# Entropy production with an odd variable: margin comments on a stepped RLC circuit

## Setting and claim

**On the circuit.** A noiseless dc source, a resistor $R$, an inductor $L$ and a capacitor $C$ are in series. A leak of conductance $G>0$ lies across the capacitor, so that a steady current can flow. Both dissipative elements are at temperature $T$ and carry white Nyquist noise. With current $I$, capacitor voltage $U$, $\theta=k_BT$ and independent Wiener processes $W_U,W_I$,

$$C\,dU=(I-GU)\,dt+\sqrt{2\theta G}\,dW_U,\qquad L\,dI=(V-U-RI)\,dt+\sqrt{2\theta R}\,dW_I.\tag{1}$$

The source steps from $V_0$ to $V$ at $t=0$ and then stays constant. Entropies are accumulated over $0<t<\tau$, and $\Delta$ denotes the change along a trajectory over that interval.

**On the word "odd".** Time reversal keeps $U$ and $V$ and reverses $I$. On the state $x=(U,I)$ it acts as the parity map $\varepsilon=\mathrm{diag}(1,-1)$. Both derivations use the general form

$$dx=A(x)\,dt+d\xi,\quad\langle d\xi\,d\xi^{\mathsf T}\rangle=2D\,dt,\quad\partial_tp=-\nabla\cdot J,\quad J=Ap-D\nabla p,\tag{2}$$

with $D$ constant, diagonal and positive, and $\varepsilon$ diagonal with entries $\pm1$. The drift $A=A_++A_-$ has an irreversible part $A_+$ and a reversible part $A_-$:

$$A_\pm(x)=\tfrac12[A(x)\pm\varepsilon A(\varepsilon x)],\qquad A(\varepsilon x)=\varepsilon[A_+(x)-A_-(x)].\tag{3}$$

We require $\nabla\cdot A_-=0$. The circuit complies, since

$$A_+=\Big(-\frac{GU}{C},-\frac{RI}{L}\Big),\quad A_-=\Big(\frac IC,\frac{V-U}{L}\Big),\quad D=\theta\,\mathrm{diag}\Big(\frac G{C^2},\frac R{L^2}\Big).$$

**On which stationary density is meant.** The density $p_{st}$ belongs to the source value after the step. We take it to be unique, positive and approached at long times, and we take $p(x,t)$ to be positive. The mirror image of $p_{st}$ and its asymmetry are

$$\tilde p(x)=p_{st}(\varepsilon x),\qquad\psi(x)=\ln\frac{p_{st}(x)}{p_{st}(\varepsilon x)}.$$

Because $\psi(\varepsilon x)=-\psi(x)$, a constant $\psi$ is zero.

**On what is to be shown.** Let $S_m$ be the entropy given to the bath and $S_{tot}=S_m-k_B\Delta\ln p$, with $p$ evaluated on the trajectory. The Spinney–Ford split is $S_{tot}=S_1+S_2+S_3$ with

$$S_1=-k_B\Delta\ln\frac{p}{p_{st}},\qquad S_2=S_m-k_B\Delta\ln\tilde p,\qquad S_3=-k_B\Delta\psi.\tag{4}$$

The first two parts obey the integral fluctuation theorems $\langle e^{-S_1/k_B}\rangle=\langle e^{-S_2/k_B}\rangle=1$. For $\psi\not\equiv0$ the third obeys no such theorem. Its mean rate,

$$\frac{d\langle S_3\rangle}{dt}=-k_B\int dx\,\frac{\partial p}{\partial t}\,\ln\frac{p_{st}(x)}{p_{st}(\varepsilon x)},\tag{5}$$

can have either sign and vanishes in the steady state.

## First route: ratios of path probabilities

**On the weight of one step.** Cut the interval into $N$ steps of length $\delta t$, and let $K(x'|x)$ be the transition density for one step. Write $\delta x=x'-x$ and evaluate $A$ at the midpoint. The noise increment $\delta x-A\,\delta t$ is Gaussian with covariance $2D\,\delta t$, so for $\delta t\to0$

$$K(x'|x)\propto\exp\Big[-\frac{(\delta x-A\,\delta t)\cdot D^{-1}(\delta x-A\,\delta t)}{4\,\delta t}-\frac{\delta t}{2}\nabla\cdot A\Big].\tag{6}$$

The divergence term is the Jacobian from the noise increment to $x'$. The omitted prefactor is independent of the state.

**On the reversed step.** It runs from $\varepsilon x'$ to $\varepsilon x$ and has displacement $-\varepsilon\,\delta x$. By (3) its noise increment is $-\varepsilon[\delta x+(A_+-A_-)\delta t]$. Its divergence term contains $\nabla\cdot(A_+-A_-)$, which equals $\nabla\cdot A$ because $\nabla\cdot A_-=0$. The difference of the two squares leaves

$$\ln\frac{K(x'|x)}{K(\varepsilon x|\varepsilon x')}=A_+\cdot D^{-1}(\delta x-A_-\,\delta t).\tag{7}$$

On this route $S_m/k_B$ is defined as the sum of (7) over the steps. For the circuit the right side is $(VI\,\delta t-CU\,\delta U-LI\,\delta I)/\theta$, the work of the source less the gain in stored energy, divided by $\theta$.

**On where a fluctuation theorem comes from.** The path $x_0,\dots,x_N$ has density $P=p(x_0,0)\prod_nK(x_{n+1}|x_n)$. If $P>0$ and $Q$ is any normalised density on the same paths, then $S=k_B\ln(P/Q)$ satisfies

$$\langle e^{-S/k_B}\rangle=\int P\,\frac QP=\int Q=1.\tag{8}$$

Jensen's inequality then gives $\langle S\rangle\ge0$. The choice $Q=p(x_N,\tau)\prod_nK(\varepsilon x_n|\varepsilon x_{n+1})$ yields $S_{tot}$. It is normalised, as integration over $x_0,x_1,\dots$ in that order shows, since $|\det\varepsilon|=1$.

**On why there are two further choices.** Time reversal consists of two operations: reading the path backwards and flipping the odd variables. Each can be applied separately, with the adjoint kernel

$$K^\dagger(x|x')=K(x'|x)\,\frac{p_{st}(x)}{p_{st}(x')}.$$

Its integral over $x$ is one because $p_{st}$ is stationary. Hence both of the following are normalised:

$$Q_1=p(x_N,\tau)\prod_nK^\dagger(x_n|x_{n+1}),\qquad Q_2=p(x_0,0)\prod_nK^\dagger(\varepsilon x_{n+1}|\varepsilon x_n).$$

The first reads the path backwards without a flip. The second flips it and keeps the order.

**On the telescoping.** Each step contributes $p_{st}(x_{n+1})/p_{st}(x_n)$ to $P/Q_1$, so

$$\frac P{Q_1}=\frac{p(x_0,0)}{p(x_N,\tau)}\,\frac{p_{st}(x_N)}{p_{st}(x_0)}=e^{S_1/k_B}.$$

In $P/Q_2$ the initial densities cancel, and

$$\frac P{Q_2}=\prod_n\frac{K(x_{n+1}|x_n)}{K(\varepsilon x_n|\varepsilon x_{n+1})}\,\frac{\tilde p(x_n)}{\tilde p(x_{n+1})}=e^{S_m/k_B}\,\frac{\tilde p(x_0)}{\tilde p(x_N)}=e^{S_2/k_B}.$$

These are the $S_1$ and $S_2$ of (4), and (8) proves both theorems.

**On the remainder.** In $S_{tot}-S_1-S_2$ the terms $S_m$ and $\Delta\ln p$ cancel, leaving $S_3=-k_B\Delta\psi$. This depends on the end points alone, so

$$\langle S_3\rangle=-k_B\int dx\,[p(x,\tau)-p(x,0)]\,\psi(x).$$

Differentiation with respect to $\tau$ gives (5), which vanishes when $\partial_tp=0$. At long times $\langle S_3\rangle$ tends to $k_B(\langle\psi\rangle_0-\langle\psi\rangle_{st})$, the difference between the initial and stationary means. A nonconstant $\psi$ takes values on both sides of its stationary mean. The initial density can therefore make this limit, and with it the rate at some time, positive or negative.

**On the missing third theorem.** Start in the steady state, where $\langle S_3\rangle=0$. The exponential is strictly convex, so $\langle e^{-S_3/k_B}\rangle>1$ unless $S_3=0$ with probability one. As $K>0$ connects any two states, that exception requires a constant $\psi$, hence $\psi\equiv0$.

## Second route: heat balance and a weighted Fokker–Planck equation

**On the starting point.** This route begins with the first law. With stored energy $E=\tfrac12CU^2+\tfrac12LI^2$, the bath receives the heat $T\,dS_m=VI\,dt-dE$. In the notation of (2) and (3),

$$\frac{dS_m}{k_B}=A_+\cdot D^{-1}\circ(dx-A_-\,dt)=(A_+\cdot D^{-1}A_++\nabla\cdot A_+)\,dt+A_+\cdot D^{-1}d\xi.\tag{9}$$

The circle marks a Stratonovich product, for which the ordinary chain rule holds. The last form is an Itô differential, and $\nabla\cdot A_+$ is the conversion term.

**On how to average an exponential.** Let $Y$ start at zero and obey the Itô equation $dY=f\,dt+b\cdot d\xi$. For a smooth test function $h(x)$, Itô's rule gives

$$\frac d{dt}\langle e^{-Y}h\rangle=\big\langle e^{-Y}[(A-2Db)\cdot\nabla h+\nabla\cdot D\nabla h+(b\cdot Db-f)h]\big\rangle.$$

The term $-2Db$ comes from the correlation of $dY$ with $dx$. After integration by parts, the weighted density $g(x,t)=\langle e^{-Y}\delta(x-x_t)\rangle$ obeys

$$\partial_tg=-\nabla\cdot[(A-2Db)g-D\nabla g]+(b\cdot Db-f)\,g.\tag{10}$$

Its integral is $\langle e^{-Y}\rangle$, which stays equal to one if $f=b\cdot Db$.

**On finding $S_2$ without guessing it.** Try $Y=S_m/k_B-\Delta\ln\rho$ with a positive function $\rho(x,t)$ still to be chosen. Equation (9) and Itô's rule give

$$b=D^{-1}A_+-\nabla\ln\rho,$$

$$f=A_+\cdot D^{-1}A_++\nabla\cdot A_+-\partial_t\ln\rho-A\cdot\nabla\ln\rho-\nabla\cdot D\nabla\ln\rho.$$

Subtract $b\cdot Db$, and use $\nabla\cdot A_-=0$ together with $\nabla\cdot D\nabla\rho=\rho\,(\nabla\cdot D\nabla\ln\rho+\nabla\ln\rho\cdot D\nabla\ln\rho)$. The result is

$$f-b\cdot Db=\frac1\rho\Big\{-\partial_t\rho+\nabla\cdot[(A_+-A_-)\rho-D\nabla\rho]\Big\}.\tag{11}$$

A time-independent $\rho$ makes this vanish if it is stationary for the drift $A_+-A_-$. By (3), the substitution $x\to\varepsilon x$ turns that condition into the stationary form of (2). Thus $\rho=\tilde p$ serves, $k_BY$ is the $S_2$ of (4), and (10) proves its theorem.

**On the mean rates.** The Itô noise term has zero mean, so $d\langle Y\rangle/dt=\langle f\rangle$. For $\rho=\tilde p$ this is $\langle b\cdot Db\rangle$. For $\rho=p$, which gives $S_{tot}$, the right side of (11) averages to zero because probability is conserved and the divergence integrates to zero. Therefore

$$\frac{d\langle S_2\rangle}{dt}=k_B\langle b\cdot Db\rangle_{\rho=\tilde p}\ge0,\qquad\frac{d\langle S_{tot}\rangle}{dt}=k_B\langle b\cdot Db\rangle_{\rho=p}\ge0,\tag{12}$$

where both averages are taken with $p(x,t)$.

**On $S_1$.** Put $r=p/p_{st}$ and $Y=-\Delta\ln r$, so that $e^{-Y}=r(x_t,t)/r(x_0,0)$. The denominator reweights the initial density from $p(x,0)$ to $p_{st}$, which (2) leaves unchanged. The numerator multiplies the outcome by $r(x,t)$. Hence $g=r\,p_{st}=p$, whose integral is one, and the theorem for $S_1$ follows.

For the rate, write $J=rJ_{st}-p_{st}D\nabla r$, with $J_{st}$ the stationary probability current. Since $\nabla\cdot J_{st}=0$, the term $\int J_{st}\cdot\nabla r\,dx$ vanishes, and

$$\frac{d\langle S_1\rangle}{dt}=-k_B\int dx\,J\cdot\nabla\ln r=k_B\langle\nabla\ln r\cdot D\nabla\ln r\rangle\ge0.\tag{13}$$

**On the part that is left.** Subtraction gives $dS_3=-k_B\,d\psi$. For $Y=S_3/k_B$ the Itô coefficients are $b_3=-\nabla\psi$ and $f_3=-A\cdot\nabla\psi-\nabla\cdot D\nabla\psi$. Two integrations by parts give

$$\frac{d\langle S_3\rangle}{dt}=k_B\langle f_3\rangle=-k_B\int dx\,J\cdot\nabla\psi=-k_B\int dx\,\psi\,\partial_tp.$$

This is (5), and it shows that $\langle f_3\rangle_{st}=0$. Stationarity of $\langle\psi^2\rangle$ gives $\langle\psi f_3\rangle_{st}=\langle\nabla\psi\cdot D\nabla\psi\rangle_{st}$, which is positive for $\psi\not\equiv0$. So $f_3$ is a nonzero function of zero mean and takes both signs. A density concentrated where $f_3$ has one sign gives a rate of that sign.

For a stationary start, (10) gives the initial slope

$$\frac d{dt}\langle e^{-S_3/k_B}\rangle\Big|_{t=0}=\langle\nabla\psi\cdot D\nabla\psi\rangle_{st}>0.$$

The exponential average leaves the value one at once, so $S_3$ has no integral fluctuation theorem.

## What each route assumes

**Shared premises.** Both routes use the Markov dynamics (2), a constant source after the step, $\nabla\cdot A_-=0$ and positive densities. Both assign the system the entropy $-k_B\ln p$. Neither assumes a small step or a vanishing stationary current.

**The first route.** It defines the bath entropy by a ratio of transition densities, and its equality with heat over temperature is then a result, obtained from (7). It needs a positive kernel, so that (8) integrates over the whole of $Q$, and the limit $\delta t\to0$ in (6). The Gaussian form enters nowhere after (7). The split and both theorems therefore hold for a Markov chain that has a positive, time-independent kernel and a positive stationary density and starts from a positive density, with $\varepsilon$ a measure-preserving involution and $S_m$ defined by the same ratio.

**The second route.** It takes the heat formula (9) as a premise and introduces no reversed process. Parity enters through (3) and the solution of (11). It needs twice differentiable densities, a unique solution of (2) for given initial data, and decay fast enough to remove boundary terms. In particular, the modified drift $A-2Db$ in (10) must carry no weight to infinity. In return it gives the rates (12) and (13) as averages of squares.

## The circuit worked through

**On the stationary state.** Substitution in (2) confirms

$$p_{st}\propto\exp\Big[-\frac{C(U-U_s)^2+L(I-I_s)^2}{2\theta}\Big],\qquad U_s=\frac V{1+RG},\quad I_s=GU_s.$$

It follows that

$$\psi=\frac{2LI_sI}{\theta},\qquad S_3=-\frac{2LI_s}{T}\,\Delta I.$$

For $S_2$ the vector $b=(-CU_s,LI_s)/\theta$ is constant, with $b\cdot Db=VI_s/\theta$. The modified drift is then linear and stable, as the second route requires. Moreover, $S_2$ is Gaussian with mean $VI_s\tau/T$ and a variance $2k_B$ times that mean. As $G\to0$ the current $I_s$ vanishes, and so do $S_2$ and $S_3$: without the leak, $S_{tot}=S_1$.

**On the transient.** Start in the steady state of $V_0$, with means $U_0$ and $I_0$. Equations (1) are linear and the stationary covariance is independent of the source. The density therefore keeps its shape while its centre moves as $(U_s+v,\,I_s+i)$, where $C\dot v=i-Gv$ and $L\,di/dt=-v-Ri$. Equations (12), (13) and (5) become

$$T\frac{d\langle S_{tot}\rangle}{dt}=R(I_s+i)^2+G(U_s+v)^2,$$

$$T\frac{d\langle S_1\rangle}{dt}=Ri^2+Gv^2,\qquad T\frac{d\langle S_2\rangle}{dt}=RI_s^2+GU_s^2=VI_s,$$

$$T\frac{d\langle S_3\rangle}{dt}=-2LI_s\frac{di}{dt}=2(RI_si+GU_sv).$$

The third part is the cross term between the steady and transient contributions to the Joule heat of the mean current and voltage.

**On the sign.** Choose equal damping rates $R/L=G/C=\gamma$ and put $\omega=1/\sqrt{LC}$. Then

$$i=(I_0-I_s)\,e^{-\gamma t}\Big(\cos\omega t-\frac\omega\gamma\sin\omega t\Big),\qquad v=(U_0-U_s)\,e^{-\gamma t}\Big(\cos\omega t+\frac\gamma\omega\sin\omega t\Big),$$

$$\frac{d\langle S_3\rangle}{dt}=-\frac{2I_s(V-V_0)}{T}\,e^{-\gamma t}\cos\omega t.$$

For $V>V_0>0$ this rate starts negative, changes sign at $\omega t=\pi/2$ and every half period afterwards, and decays to zero.

**On the sizes.** Take a model circuit with the assumed values $R$ = 20 Ω, $1/G$ = 500 Ω, $L$ = 10 nH and $C$ = 1 pF. At 300 K, let the source step from 0.1 mV to 0.3 mV. Then $\gamma$ = 2 ns⁻¹, $\omega$ = 10 ns⁻¹ and $I_s$ = 0.577 µA. The mean rates, in units of $k_B$ per nanosecond, are:

| $\omega t$ | $S_1$ | $S_2$ | $S_3$ | $S_{tot}$ |
|---|---|---|---|---|
| 0 | 18.57 | 41.79 | -55.72 | 4.64 |
| 1 | 12.45 | 41.79 | -24.65 | 29.59 |
| 3 | 5.59 | 41.79 | 30.27 | 77.65 |
| 6 | 1.68 | 41.79 | -16.11 | 27.36 |
| ∞ | 0 | 41.79 | 0 | 41.79 |

In the first row the rates of $S_2$ and $S_3$ have a negative sum. By Jensen's inequality, the combination $S_2+S_3=S_{tot}-S_1$ therefore has no integral fluctuation theorem either. Over the whole transient, $\langle S_3\rangle$ tends to $-2LI_s(I_s-I_0)/T$, which is −1.07 $k_B$.

The mean rates of $S_{tot}$ and its three parts are plotted against $\omega t$ for the model step from 0.1 mV to 0.3 mV at 300 K, with $\gamma$ = 2 ns⁻¹ and $\omega$ = 10 ns⁻¹. The rate of $S_1$ decays without becoming negative and that of $S_2$ stays at 41.79 $k_B$ per nanosecond, while that of $S_3$ starts negative and changes sign at $\omega t=\pi/2$ and every half period afterwards. The total rate remains positive and oscillates about the rate of $S_2$ as it settles to that value.

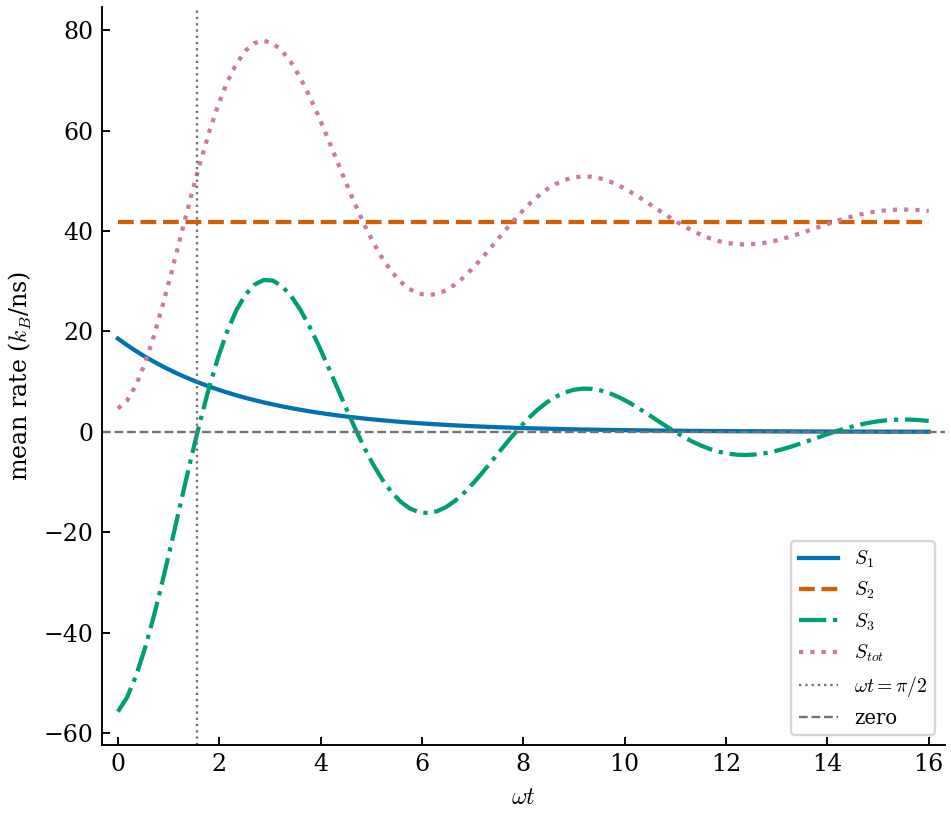

**On how far the third average is from one.** The current fluctuations have the autocorrelation $(\theta/L)\,c(\tau)$, with $c(\tau)=e^{-\gamma\tau}\cos\omega\tau$. Thus $\Delta I$ is Gaussian with mean $I_s+i(\tau)-I_0$ and variance $2(\theta/L)(1-c)$, and

$$\ln\langle e^{-S_3/k_B}\rangle=\frac{2LI_s}{\theta}\big[I_s+i(\tau)-I_0+2I_s(1-c)\big].$$

At long times this tends to $2LI_s(3I_s-I_0)/\theta$. For the model step the exponential average tends to 72.7, while for a downward step with $0<V<V_0/3$ its limit lies below one. The corresponding averages for $S_1$ and $S_2$ equal one at every $\tau$ in both cases.